# Stress relaxation and saturation by ion-induced viscous flow

An ion beam acts on a film held by its substrate in two ways. It adds strain that would change the lateral size of a free film, and it lets the film flow under stress. The balance of the two fixes the stress at which the film saturates.

## 1. Conventions and premises

The axis $z$ is normal to the film; $x$ and $y$ lie in its plane. Tensile stress and extension are positive. $\Phi$ is the fluence, in ions per area. Strains are small and are measured from the state at $\Phi=0$, so that they add.

1. **Geometry.** The film is laterally uniform and isotropic in its plane, and its top surface is free of load. Edges are left out of the region considered.
2. **Constraint.** The film stays bonded to a rigid substrate. Its total in-plane strain does not change. (Section 8 replaces this premise by an elastic substrate.)
3. **Elasticity.** The film is isotropic and linear, with constant Young's modulus $E$ and Poisson ratio $\nu$, where $E>0$ and $0\le\nu<1/2$.
4. **Free strain.** The beam adds stress-independent strain at the constant rates $A$ along $x$ and $y$, and $A_z$ along $z$, per unit fluence. The unit of $A$ is an area. $A>0$ means that a free film would expand laterally.
5. **Viscous flow.** The beam causes volume-conserving flow, linear in the deviatoric stress $\tau_{ij}$:
$$\frac{d\varepsilon^{\rm v}_{ij}}{d\Phi}=\frac{\tau_{ij}}{2H},\qquad \tau_{ij}=\sigma_{ij}-\tfrac13\delta_{ij}\,\sigma_{kk}.$$
The radiation viscosity $H>0$ is constant. Its unit is stress times fluence.
6. **No other strain.** Temperature is constant, and no further flow mechanism acts.

## 2. Stress state

Mechanical equilibrium requires $\partial_j\sigma_{ij}=0$. Lateral uniformity removes the derivatives along $x$ and $y$, which leaves
$$\partial_z\sigma_{xz}=\partial_z\sigma_{yz}=\partial_z\sigma_{zz}=0 .$$
These three components vanish at the free surface, hence at every depth. In-plane isotropy gives $\sigma_{xy}=0$ and $\sigma_{xx}=\sigma_{yy}\equiv\sigma$. The stress tensor is therefore
$$\sigma_{ij}=\mathrm{diag}(\sigma,\sigma,0).$$

Its trace is $2\sigma$, so the deviator is
$$\tau_{xx}=\tau_{yy}=\sigma-\tfrac23\sigma=\tfrac13\sigma,\qquad \tau_{zz}=-\tfrac23\sigma .$$

## 3. Strain rates per fluence

**Elastic part.** Hooke's law with $\sigma_{zz}=0$ gives
$$\varepsilon^{\rm e}_{xx}=\frac{\sigma_{xx}-\nu\sigma_{yy}}{E}=\frac{(1-\nu)\sigma}{E}=\frac{\sigma}{M},\qquad M\equiv\frac{E}{1-\nu},$$
up to the constant elastic strain already present at $\Phi=0$. That constant drops out on differentiation. $M$ is the biaxial modulus.

**Viscous part.** Premise 5 and the deviator give
$$\frac{d\varepsilon^{\rm v}_{xx}}{d\Phi}=\frac{1}{2H}\,\frac{\sigma}{3}=\frac{\sigma}{6H}.$$
The denominator combines a factor of two from the definition of viscosity with a factor of three from the biaxial deviator.

**Free part.** This is $A$.

## 4. Balance and solution

The total in-plane strain is constant, so the three rates sum to zero:
$$\frac1M\frac{d\sigma}{d\Phi}+\frac{\sigma}{6H}+A=0 .$$

Setting $d\sigma/d\Phi=0$ gives the stationary stress
$$\sigma_\infty=-6HA .$$

Define the relaxation fluence and the distance from the stationary stress,
$$\Phi_r=\frac{6H}{M}=\frac{6H(1-\nu)}{E},\qquad u=\sigma-\sigma_\infty .$$
Multiply the balance by $M$ and insert $A=-\sigma_\infty/(6H)$:
$$\frac{du}{d\Phi}=-\frac{u}{\Phi_r}.$$
Multiplication by $e^{\Phi/\Phi_r}$ turns this into
$$\frac{d}{d\Phi}\left(u\,e^{\Phi/\Phi_r}\right)=0 .$$
The bracket keeps its initial value $\sigma_0-\sigma_\infty$, where $\sigma_0=\sigma(0)$. Hence
$$\boxed{\;\sigma(\Phi)=\sigma_\infty+(\sigma_0-\sigma_\infty)\exp\!\left[-\frac{E\,\Phi}{6H(1-\nu)}\right],\qquad \sigma_\infty=-6HA\;}$$

## 5. Consequences

**Saturation.** Since $\Phi_r>0$, the exponential tends to zero. The film approaches $\sigma_\infty$ from any $\sigma_0$, monotonically. The saturation stress contains neither $E$ nor $\nu$ nor $\sigma_0$: at saturation the elastic strain no longer changes, and flow cancels the free strain. Lateral expansion ($A>0$) ends in compression, lateral shrinkage ($A<0$) in tension.

**Initial slope.** At $\Phi=0$,
$$\left.\frac{d\sigma}{d\Phi}\right|_0=-M\left(A+\frac{\sigma_0}{6H}\right)=-\frac{\sigma_0-\sigma_\infty}{\Phi_r}.$$
The slope of a film that starts without stress is $-MA$ and gives $A$ once $M$ is known.

**Two limits.** For $A=0$ the stress decays to zero. For $H\to\infty$ at fixed $\Phi$, flow stops and expansion of the exponential gives $\sigma\to\sigma_0-MA\Phi$, a linear build-up without saturation.

**Stress-free fluence.** If $\sigma_0$ and $\sigma_\infty$ have opposite signs, the stress passes through zero once. Setting $\sigma=0$ gives
$$\Phi_0=\Phi_r\ln\!\left(1-\frac{\sigma_0}{\sigma_\infty}\right).$$
The ratio is negative, so the logarithm is positive. An implant stopped at $\Phi_0$ leaves the film without biaxial stress.

**Flux.** At constant flux $\varphi=d\Phi/dt$, premise 5 becomes $d\varepsilon^{\rm v}_{ij}/dt=\tau_{ij}/(2\eta)$ with the ordinary viscosity $\eta=H/\varphi$. If $H$ and $A$ do not depend on flux, doubling $\varphi$ halves $\eta$ and the implant time, and leaves $\sigma(\Phi)$ unchanged.

## 6. Thickness change

Along $z$ the elastic strain is $-2\nu\sigma/E$ and the viscous rate is $\tau_{zz}/(2H)=-\sigma/(3H)$. Thus
$$\frac{d\varepsilon_{zz}}{d\Phi}=A_z-\frac{\sigma}{3H}-\frac{2\nu}{E}\frac{d\sigma}{d\Phi}.$$
The in-plane balance, doubled, supplies
$$-\frac{\sigma}{3H}=2\left[A+\frac{1-\nu}{E}\frac{d\sigma}{d\Phi}\right].$$
Insert this and integrate from zero fluence:
$$\varepsilon_{zz}(\Phi)=(A+A+A_z)\,\Phi+\frac{2(1-2\nu)}{E}\,(\sigma-\sigma_0).$$
The first term is the whole free volume strain, now carried by the thickness. The second is the change of elastic volume strain. At saturation the thickness still changes at the rate $A+A+A_z$, unless the free strain conserves volume.

## 7. Parameters from three stress readings

Let $\sigma_1,\sigma_2,\sigma_3$ be stresses at three fluences separated by equal steps $\Delta$, with $\sigma_1\ne\sigma_\infty$. The distances $\sigma_k-\sigma_\infty$ form a geometric sequence with ratio $q=e^{-\Delta/\Phi_r}$, so
$$(\sigma_2-\sigma_\infty)^2=(\sigma_1-\sigma_\infty)(\sigma_3-\sigma_\infty).$$
The terms in $\sigma_\infty^2$ cancel, which leaves
$$\sigma_\infty=\frac{\sigma_1\sigma_3-\sigma_2^2}{\sigma_1+\sigma_3-2\sigma_2}.$$
The denominator equals $(\sigma_1-\sigma_\infty)(1-q)^2$ and is not zero. Successive differences have the same ratio $q$, hence
$$\Phi_r=\frac{\Delta}{\ln\left[(\sigma_1-\sigma_2)/(\sigma_2-\sigma_3)\right]}.$$
With $M$ known, the two material parameters follow:
$$H=\frac{M\Phi_r}{6},\qquad A=-\frac{\sigma_\infty}{M\Phi_r}.$$

## 8. Elastic substrate

Let the substrate be an elastic plate of thickness $h_s$ and biaxial modulus $M_s$, free to bend. The film thickness is $h_f\ll h_s$, and the beam acts on the film alone. To leading order in $h_f/h_s$, the film pulls with force per width $\sigma h_f$ at the upper face, $z=h_s/2$, with $z$ counted from the plate's midplane.

Write the plate strain, measured from its unloaded state, as $\varepsilon_m-\kappa z$. The curvature $\kappa$ is positive when the film side is concave. Zero net force and zero net moment about the midplane require
$$M_sh_s\varepsilon_m+\sigma h_f=0,\qquad -\frac{M_sh_s^3}{12}\kappa+\frac{\sigma h_fh_s}{2}=0 .$$
Therefore
$$\varepsilon_m=-\frac{\sigma h_f}{M_sh_s},\qquad \kappa=\frac{6\sigma h_f}{M_sh_s^2},$$
and the strain at the face that carries the film is
$$\varepsilon_m-\frac{\kappa h_s}{2}=-\frac{4\sigma h_f}{M_sh_s}.$$

The total in-plane strain of the film changes with this face strain instead of staying constant:
$$-\frac{4h_f}{M_sh_s}\frac{d\sigma}{d\Phi}=\frac1M\frac{d\sigma}{d\Phi}+\frac{\sigma}{6H}+A .$$
Collecting the derivatives shows that the solution keeps its form and its $\sigma_\infty$, while the relaxation fluence becomes
$$\Phi_r'=\Phi_r(1+c),\qquad c=\frac{4Mh_f}{M_sh_s}.$$
Substrate compliance slows the approach and leaves the saturation stress unchanged.

For a cubic plate cut normal to a cube axis, $\sigma_{zz}=0$ gives $\varepsilon_{zz}=-2C_{12}\varepsilon_{xx}/C_{11}$. Insertion into $\sigma_{xx}=(C_{11}+C_{12})\varepsilon_{xx}+C_{12}\varepsilon_{zz}$ yields
$$M_s=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

## 9. Numerical illustration: silicon nitride film under Ge ions

Take a model silicon nitride film, 50 nm thick, on a silicon wafer cut normal to a cube axis, of thickness 0.725 mm. Ge ions act uniformly through the film and leave the wafer unchanged. The initial stress is 1 GPa, tensile, and the flux is 10¹³ cm$^{-2}$ s$^{-1}$.

The film parameters are assumed:

- $E$ = 250 GPa and $\nu$ = 0.25
- $A$ = 10⁻¹⁸ cm$^2$, with isotropic free strain, $A_z=A$
- $H$ = 5 × 10¹⁶ GPa cm$^{-2}$

The results below are those of this model.

**Scales.** The biaxial modulus is $M$ = 333 GPa. The saturation stress and the relaxation fluence are

- $\sigma_\infty=-6HA$ = −0.300 GPa
- $\Phi_r=6H/M$ = 9.00 × 10¹⁴ cm$^{-2}$

**Stress against fluence.**

| $\Phi$ (cm$^{-2}$) | $\sigma$ (GPa) |
|---|---|
| 0 | 1 |
| 10¹⁵ | 0.128 |
| 2 × 10¹⁵ | −0.159 |
| 3 × 10¹⁵ | −0.254 |

The sign changes between the second and third rows, at $\Phi_0$ = 1.32 × 10¹⁵ cm$^{-2}$. An implant stopped there leaves the model film free of biaxial stress; the full implant leaves it compressive.

The plot below shows $\sigma(\Phi)$ for this film, which starts at 1 GPa, and for two others that start without stress and with a compression of the same magnitude, all with the values of $E$, $\nu$, $A$ and $H$ listed above. The three curves approach the same $\sigma_\infty$ = −0.300 GPa, from above or from below, and only the initially tensile film passes through zero stress on the way, at $\Phi_0$.

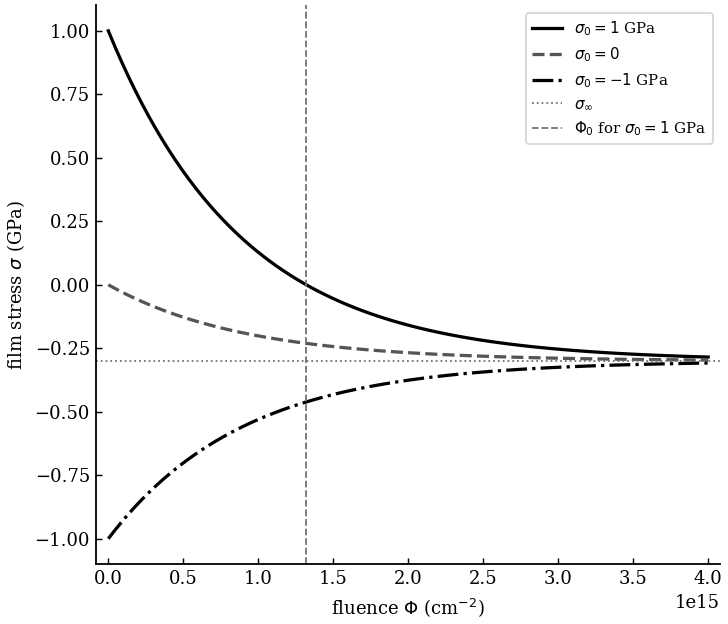

**Thickness and time.** At the last fluence the thickness strain is 0.00399, an increase of 0.199 nm. The implant takes 300 s, and the viscosity under the beam is $\eta=H/\varphi$ = 5000 GPa s.

**Wafer.** With $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa for silicon (compiled values, Oses 2018), $M_s$ = 180 GPa. Substrate compliance raises the relaxation fluence by the fraction $c$ = 5.10 × 10⁻⁴, which is below one part in a thousand, so the rigid-substrate formula serves here. The curvature goes from 0.00317 m$^{-1}$ before the implant to −8.03 × 10⁻⁴ m$^{-1}$ after it: the film side turns from concave to convex as the film stress passes from tension to compression.